Dear colleague,

At half filling, the Gutzwiller double occupancy, divided by its uncorrelated value, depends on correlation and magnetisation through a single variable.

**Counting.** Put $N_\sigma=n_\sigma L$ electrons of spin $\sigma$ on $L$ sites, with filling $n=n_\uparrow+n_\downarrow$ and magnetisation $m=n_\uparrow-n_\downarrow$. The trial state is $g^{\hat D}|\Phi\rangle$, where $\Phi$ is a product of one Slater determinant per spin, $\hat D$ counts doubly occupied sites, and $0<g\le1$. We neglect the determinants' spatial dependence by weighting all configurations in $\Phi$ equally. The norm is then proportional to $\sum_D w_D$, with

$$w_D=\frac{g^{2D}\,L!}{D!\,(N_\uparrow-D)!\,(N_\downarrow-D)!\,(L-nL+D)!}.$$

The ratio

$$\frac{w_{D+1}}{w_D}=\frac{g^2(N_\uparrow-D)(N_\downarrow-D)}{(D+1)(L-nL+D+1)}$$

decreases with $D$, so the largest term lies where it crosses one. Keeping that term as $L\to\infty$, with $d=D/L$, gives the mass-action law

$$g^2=\frac{d\,(1-n+d)}{(n_\uparrow-d)(n_\downarrow-d)}.\tag{1}$$

**Dimensions and scaling.** Every quantity in (1) is a pure number: no energy, length or lattice dimension appears. Take $n=1$ and $0\le m<1$, and define $s=\sqrt{1-m^2}$ and $d_0=n_\uparrow n_\downarrow=s^2/4$. Equation (1) becomes $(1-g^2)d^2+g^2d=g^2d_0$, whose positive root is

$$\frac{d}{d_0}=F(x)=\frac{2}{1+\sqrt{1+x^{-2}}},\qquad x=\frac{g}{s\sqrt{1-g^2}}.\tag{2}$$

Expanding the square root gives

$$F=2x-2x^2+O(x^3),\qquad F=1-\frac1{4x^2}+O(x^{-4})\tag{3}$$

for small and large $x$ respectively.

**Four limits** follow, each with the other parameter fixed.

- Strong correlation, $g\ll s$: $d=gs/2-g^2/2+O(g^3)$.
- Weak correlation, $g\to1$: $d=d_0-2d_0^2(1-g)+O((1-g)^2)$.
- Weak polarisation, $m\to0$: $d=\dfrac{g}{2(1+g)}-\dfrac{gm^2}{4}+O(m^4)$.
- Nearly full polarisation, $s\ll g$: $d=d_0\left[1-\dfrac{(1-g^2)s^2}{4g^2}+O(s^4)\right]$.

The limits $g\to0$ and $m\to1$ do not commute: the fraction $d/n_\downarrow$ of minority electrons sharing a site tends to zero if $g\to0$ comes first, and to one if $m\to1$ does.

**Crossover.** Define it by the meeting of the leading terms in (3), at $x=1/2$. There $F$ = 0.618 and

$$g_\times=\frac{s}{\sqrt{4+s^2}}.$$

Raising $m$ at fixed $g<1/\sqrt5$ takes you through the same crossover at $s=2g/\sqrt{1-g^2}$.

A single bend, from linear growth to saturation, marks the crossover in $d/d_0=F(x)$, drawn here on logarithmic axes and valid at half filling for every $g$ and $m$. The curve stays below the leading terms in (3), $2x$ and $1$, and its relative departure from them is largest at $x=1/2$. The points are the four rows of the table below, for $m$ = 0.5, two on each side of the crossover.

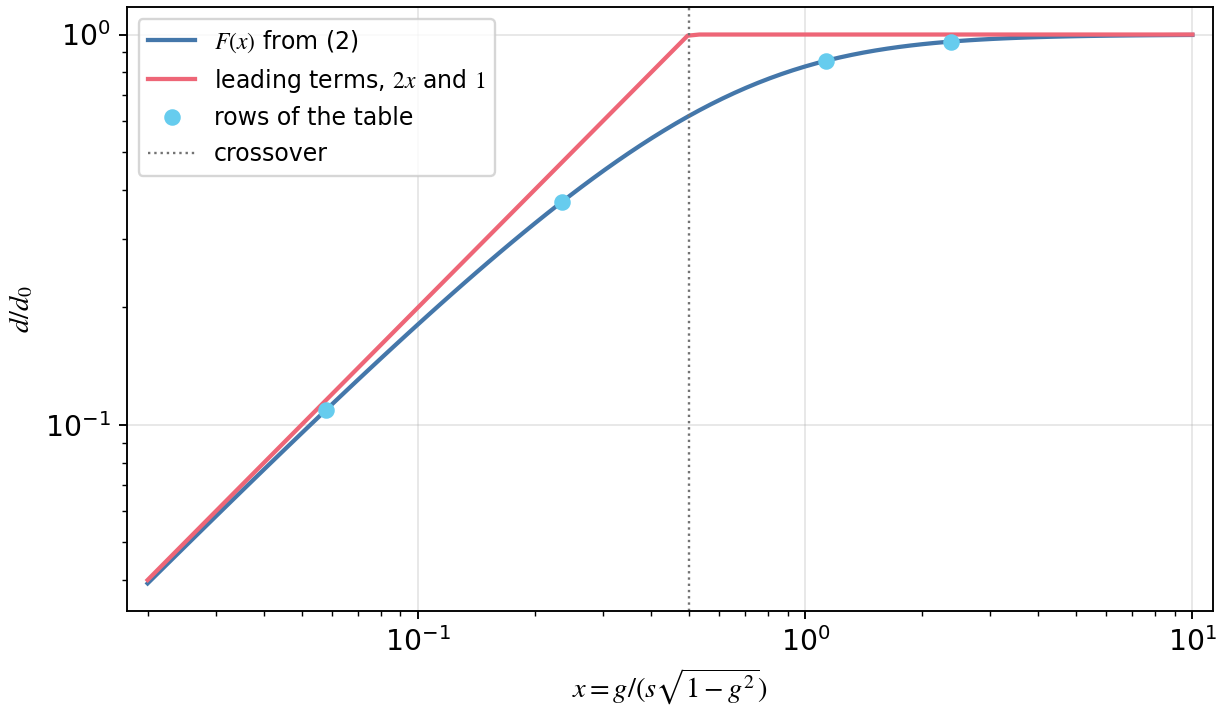

**Doping.** Let $\delta=1-n>0$ and $g$ tend to zero at fixed ratio and fixed $m$. To leading order (1) reads $d(\delta+d)=g^2s^2/4$, so

$$d=\tfrac12\left(\sqrt{\delta^2+g^2s^2}-\delta\right).$$

For $\delta\ll gs$ this gives $d\simeq(gs-\delta)/2$; for $\delta\gg gs$,

$$d\simeq\frac{g^2s^2}{4\delta}\left(1-\frac{g^2s^2}{4\delta^2}\right).$$

The leading terms meet at $\delta_\times=gs/2$, where the dependence on $g$ turns from linear to quadratic.

**Your setting.** At half filling with $m$ = 0.5, we have $d_0$ = 0.1875 and $g_\times$ = 0.397. The last column uses the two terms in (3), for small $x$ in the upper two rows and large $x$ in the lower two.

| $g$ | $x$ | $d$ from (2) | $d$ from (3) |
|---|---|---|---|
| 0.05 | 0.0578 | 0.0205 | 0.0204 |
| 0.2 | 0.236 | 0.0700 | 0.0676 |
| 0.7 | 1.13 | 0.161 | 0.151 |
| 0.9 | 2.38 | 0.180 | 0.179 |

Relative to the unpolarised state at equal $g$, your magnetisation multiplies $d$ by $s^2$ = 0.750 at $g=1$ and by $s$ = 0.866 as $g\to0$. For the first row, the doping crossover is $\delta_\times$ = 0.0217.

Should you read $d$ = 0.1 at half filling, (1) assigns it $g$ = 0.320, on the strongly correlated side of the crossover.